# Where do the Eigen–Wilkins rate law and its outer-sphere constant come from?

I am modelling a rinse solution for cobalt wiring in which dissolved $\mathrm{Co(H_2O)_6^{2+}}$ reacts with a large excess of 2,2′-bipyridine, L. I was given the rate law

$$k_{\rm obs}=\frac{k_i K_{os}[\mathrm L]}{1+K_{os}[\mathrm L]},\qquad K_{os}=\frac{4\pi N_A a^3}{3}\,e^{-U/k_BT},$$

and told that, at low ligand concentration, the second-order rate constant divided by $K_{os}$ is close to the water exchange rate constant. How do these three statements follow, what does each one assume, and what do they give for an uncharged ligand such as bipyridine?

---

## Answer

The rate law follows from two coupled rate equations when the first step is fast. The constant $K_{os}$ is the ratio of two diffusion rate constants. The link to water exchange needs a further premise about the interchange step, and it carries a statistical factor. I take these in turn.

### 1. Scheme and premises

Write M for the hexaaqua ion and M·L for the outer-sphere pair, in which L touches the ion but all six waters are still bound:

$$\mathrm{M+L}\;\underset{k_{-d}}{\overset{k_d}{\rightleftharpoons}}\;\mathrm{M{\cdot}L}\;\xrightarrow{\;k_i\;}\;\text{inner-sphere product}+\mathrm{H_2O}.$$

The premises for the rate law are:

- L is in large excess, so $[\mathrm L]$ is constant.
- The solution is ideal and well mixed, and each M pairs with at most one L.
- Interchange is irreversible. Bipyridine has two nitrogen donors, so this means that after the first Co–N bond has formed, the ring closes much faster than that bond breaks.
- Association and dissociation of the pair are fast compared with interchange. This is taken as the limit $k_d,k_{-d}\to\infty$ at fixed ratio $K_{os}=k_d/k_{-d}$.

The observed quantity is the loss of all ions that still hold six waters, $T=[\mathrm M]+[\mathrm{M{\cdot}L}]$. Products that later bind more ligand have already left $T$, so those later steps do not affect $k_{\rm obs}$.

### 2. The rate law

With $x=k_d[\mathrm L]$, the rate equations are

$$\frac{d[\mathrm M]}{dt}=-x[\mathrm M]+k_{-d}[\mathrm{M{\cdot}L}],\qquad
\frac{d[\mathrm{M{\cdot}L}]}{dt}=x[\mathrm M]-(k_{-d}+k_i)[\mathrm{M{\cdot}L}].$$

Inserting $e^{-\lambda t}$ for both concentrations gives a nonzero solution if the determinant vanishes:

$$\lambda^2-\Sigma\lambda+xk_i=0,\qquad \Sigma=x+k_{-d}+k_i .$$

The roots have sum $\Sigma$ and product $xk_i$. Dividing the product by the larger root gives the smaller one:

$$\lambda_-=\frac{2xk_i}{\Sigma+\sqrt{\Sigma^2-4xk_i}} .\tag{1}$$

Adding the rate equations gives $dT/dt=-k_i[\mathrm{M{\cdot}L}]$. If no pairs are present at the start, then $T=T_0$ and $dT/dt=0$ at $t=0$. The combination of the two exponentials that meets both conditions is

$$\frac{T(t)}{T_0}=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.\tag{2}$$

Now take the fast-association limit. Put $x=K_{os}[\mathrm L]\,k_{-d}$ in (1) and divide numerator and denominator by $k_{-d}$. The terms in $k_i/k_{-d}$ vanish, and the square root tends to $1+K_{os}[\mathrm L]$. Hence

$$\boxed{\,k_{\rm obs}=\lim\lambda_-=\frac{k_iK_{os}[\mathrm L]}{1+K_{os}[\mathrm L]}\,}\tag{3}$$

Meanwhile $\lambda_+=\Sigma-\lambda_-$ grows without bound. The second exponential in (2) therefore disappears, the first acquires amplitude 1, and $T$ decays as a single exponential with rate constant $k_{\rm obs}$.

Two limits of (3) are useful. For $K_{os}[\mathrm L]\to\infty$ every ion is paired and $k_{\rm obs}\to k_i$. For $[\mathrm L]\to0$ the rate is second order, with

$$k_f\equiv\lim_{[\mathrm L]\to0}\frac{k_{\rm obs}}{[\mathrm L]}=k_iK_{os}.\tag{4}$$

The full rate law (3) is compared with its two limits, $k_f[\mathrm L]$ and $k_i$, all divided by $k_i$ and drawn against $K_{os}[\mathrm L]$, so that no other parameter has to be fixed. The curve follows the second-order line at low ligand concentration and bends over towards the plateau. Where the two limits cross, at $K_{os}[\mathrm L]=1$, $k_{\rm obs}$ is half of what either limit gives.

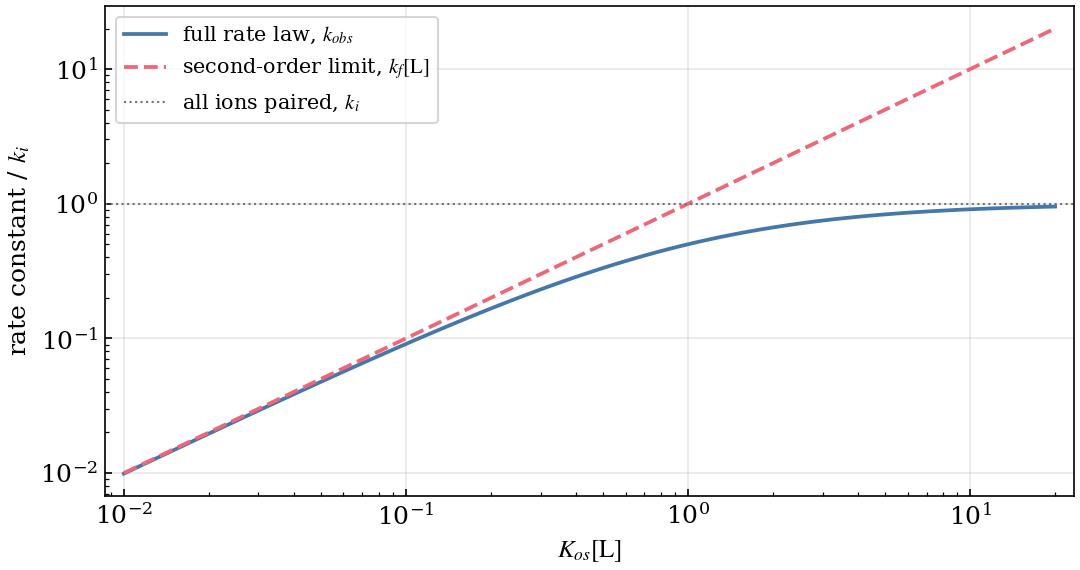

### 3. The two diffusion rate constants

Here the premises are:

- M and L are spheres in a continuous solvent, with relative diffusion coefficient $D$ and centre-to-centre contact distance $a$.
- They interact through a potential $U(r)$ that is finite for $r\ge a$ and falls to zero fast enough for the integral below to converge.
- The radial flow is steady.
- The ligand of a pair is assigned the number density $1/v$ at contact, with $v=4\pi a^3/3$.

The last item is a convention for what counts as a pair: one ligand per sphere of radius $a$. It fixes the prefactor of $K_{os}$.

Let $n(r)$ be the number density of L around one M. The inward current through a sphere of radius $r$ contains diffusion and drift:

$$J=4\pi r^2D\left(\frac{dn}{dr}+\frac{n}{k_BT}\frac{dU}{dr}\right)
=4\pi r^2D\,e^{-U/k_BT}\frac{d}{dr}\left(n\,e^{U/k_BT}\right).$$

The second form follows from the product rule. In steady flow $J$ does not depend on $r$. Divide by the factors in front of the derivative and integrate from $a$ to infinity:

$$\frac{J\,I}{4\pi D}=n(\infty)-n(a)\,e^{U(a)/k_BT},\qquad I=\int_a^\infty\frac{e^{U(r)/k_BT}}{r^2}\,dr.\tag{5}$$

**Association (Debye–Smoluchowski).** Every ligand that reaches contact is counted as captured, so $n(a)=0$. Far away $n(\infty)=N_A[\mathrm L]$. The current per ion is $J=k_d[\mathrm L]$, which gives

$$k_d=\frac{4\pi N_AD}{I}.\tag{6}$$

**Dissociation (Eigen).** One ligand starts at contact and none returns from far away, so $n(a)=1/v$ and $n(\infty)=0$. The current now runs outward, $J=-k_{-d}$, and

$$k_{-d}=\frac{4\pi D}{vI}\,e^{U(a)/k_BT}=\frac{3D}{a^3I}\,e^{U(a)/k_BT}.\tag{7}$$

For an unscreened Coulomb potential, $U(r)/k_BT=ba/r$, the substitution $u=a/r$ gives $I=(e^b-1)/(ab)$. The two constants then become

$$k_d=4\pi N_ADa\,\frac{b}{e^b-1},\qquad k_{-d}=\frac{3D}{a^2}\,\frac{b}{1-e^{-b}}.\tag{8}$$

### 4. Their ratio

Dividing (6) by (7) removes both $D$ and $I$:

$$\boxed{\,K_{os}=\frac{k_d}{k_{-d}}=\frac{4\pi N_Aa^3}{3}\,e^{-U(a)/k_BT}\,}\tag{9}$$

The potential between contact and infinity changes both rates by the same factor. Their ratio keeps only its value at contact.

Equilibrium gives the same result. With $J=0$ and $n(\infty)=N_A[\mathrm L]$, equation (5) yields $n(a)=N_A[\mathrm L]e^{-U(a)/k_BT}$. Multiplied by the pair volume $v$, this is the ratio of paired to free ions, $K_{os}[\mathrm L]$.

In SI units (9) is in m³/mol. A value in L/mol is larger by a factor $10^3$.

### 5. The contact energy

Let M carry charge $z_1e$ and L charge $z_2e$. The premises are a uniform relative permittivity $\varepsilon$, background ions whose centres stay at least $a$ from the centre of M, and a linearised Poisson–Boltzmann equation. For $r>a$ the mean potential $\psi$ around M obeys

$$\frac1r\frac{d^2(r\psi)}{dr^2}=\kappa^2\psi,\qquad \kappa^2=\frac{e^2}{\varepsilon_0\varepsilon k_BT}\sum_j n_jz_j^2,$$

where $n_j$ is the number density of background ions of charge $z_je$. The solution that vanishes at infinity is $\psi=A\,e^{-\kappa r}/r$. Gauss's law at $r=a$, inside which the only charge is that of M, fixes $A$:

$$-4\pi a^2\varepsilon_0\varepsilon\,\psi'(a)=4\pi\varepsilon_0\varepsilon A(1+\kappa a)e^{-\kappa a}=z_1e .$$

Treating L as a test charge at its centre, $U(r)=z_2e\,\psi(r)$, we obtain

$$U(a)=\frac{z_1z_2e^2}{4\pi\varepsilon_0\varepsilon\,a(1+\kappa a)}.\tag{10}$$

Equations (9) and (10) together are the Fuoss constant. Opposite charges make $U(a)$ negative and raise $K_{os}$, and like charges lower it.

Bipyridine, in its unprotonated form, has $z_2=0$. Within this charge-only model $U(r)=0$ everywhere, so $I=1/a$ and

$$K_{os}=\frac{4\pi N_Aa^3}{3},\qquad k_d=4\pi N_ADa,\qquad k_{-d}=\frac{3D}{a^2}.\tag{11}$$

Neither $\varepsilon$ nor $\kappa$ appears in these expressions.

### 6. The link to water exchange

Equation (4) gives $k_f/K_{os}=k_i$ whatever the mechanism of interchange. To connect $k_i$ with water exchange, let $k_w$ be the rate constant at which one particular bound water is replaced by a solvent molecule in the free ion. Dissociative interchange is represented by two premises:

- Loss of the water controls the rate, so each of the six waters in M·L also gives up its site with rate constant $k_w$.
- When water number $j$ leaves, L takes the site with probability $p_j$. Otherwise a solvent molecule takes it and the pair is restored.

The rates of the six independent channels add:

$$\boxed{\,\frac{k_f}{K_{os}}=k_i=s\,k_w,\qquad s=\sum_{j=1}^{6}p_j,\quad 0\le s\le6\,}\tag{12}$$

So $k_f/K_{os}$ is close to $k_w$ when $s$ is close to 1. One case is a ligand that faces a single water and takes its site whenever that water leaves. Another is a ligand that has a chance of 1/6 at each of the six sites.

### 7. Numbers for cobalt(II) and bipyridine

The concentrations are conditions of the exercise: 10 mol/m³ of free bipyridine and 0.1 mol/m³ of cobalt (1 mol/m³ is 1 mmol/L). Three bidentate ligands fill the six sites of an ion, so coordination can consume at most 3.0 percent of the ligand.

The other inputs are assumed parameters of a model solution: $a=$ 0.6 nm, $D=$ 1.5 × 10⁻⁹ m²/s, $k_w=$ 2 × 10⁶ s⁻¹ and $s=$ 0.8. The results below therefore belong to the model.

| Quantity | From | Value |
|---|---|---|
| $K_{os}$ | (11) | 0.545 L/mol |
| $k_d$ | (11) | 6.81 × 10⁹ L/(mol s) |
| $k_{-d}$ | (11) | 1.25 × 10¹⁰ s⁻¹ |
| $k_i$ | (12) | 1.60 × 10⁶ s⁻¹ |
| $K_{os}[\mathrm L]$ | product | 0.00545 |
| $k_f$ | (4) | 8.72 × 10⁵ L/(mol s) |
| $k_{\rm obs}$ | (3) | 8670 s⁻¹ |

The half-life of the hexaaqua ion is $\ln2/k_{\rm obs}=$ 7.99 × 10⁻⁵ s.

The fast-association premise can be checked within the model. The ratio $k_i/k_{-d}$ is 1.3 × 10⁻⁴, and the root (1), which keeps $k_d$ and $k_{-d}$ finite, differs from $k_{\rm obs}$ by a relative amount of 1.3 × 10⁻⁴. Because $K_{os}[\mathrm L]$ is below one hundredth, $k_{\rm obs}$ is also within one percent of $k_f[\mathrm L]$, and the reaction is close to first order in ligand.

Finally, dividing $k_f$ by $K_{os}$ returns 1.60 × 10⁶ s⁻¹, which is 0.80 times the assumed water exchange constant. That factor is $s$, as (12) requires.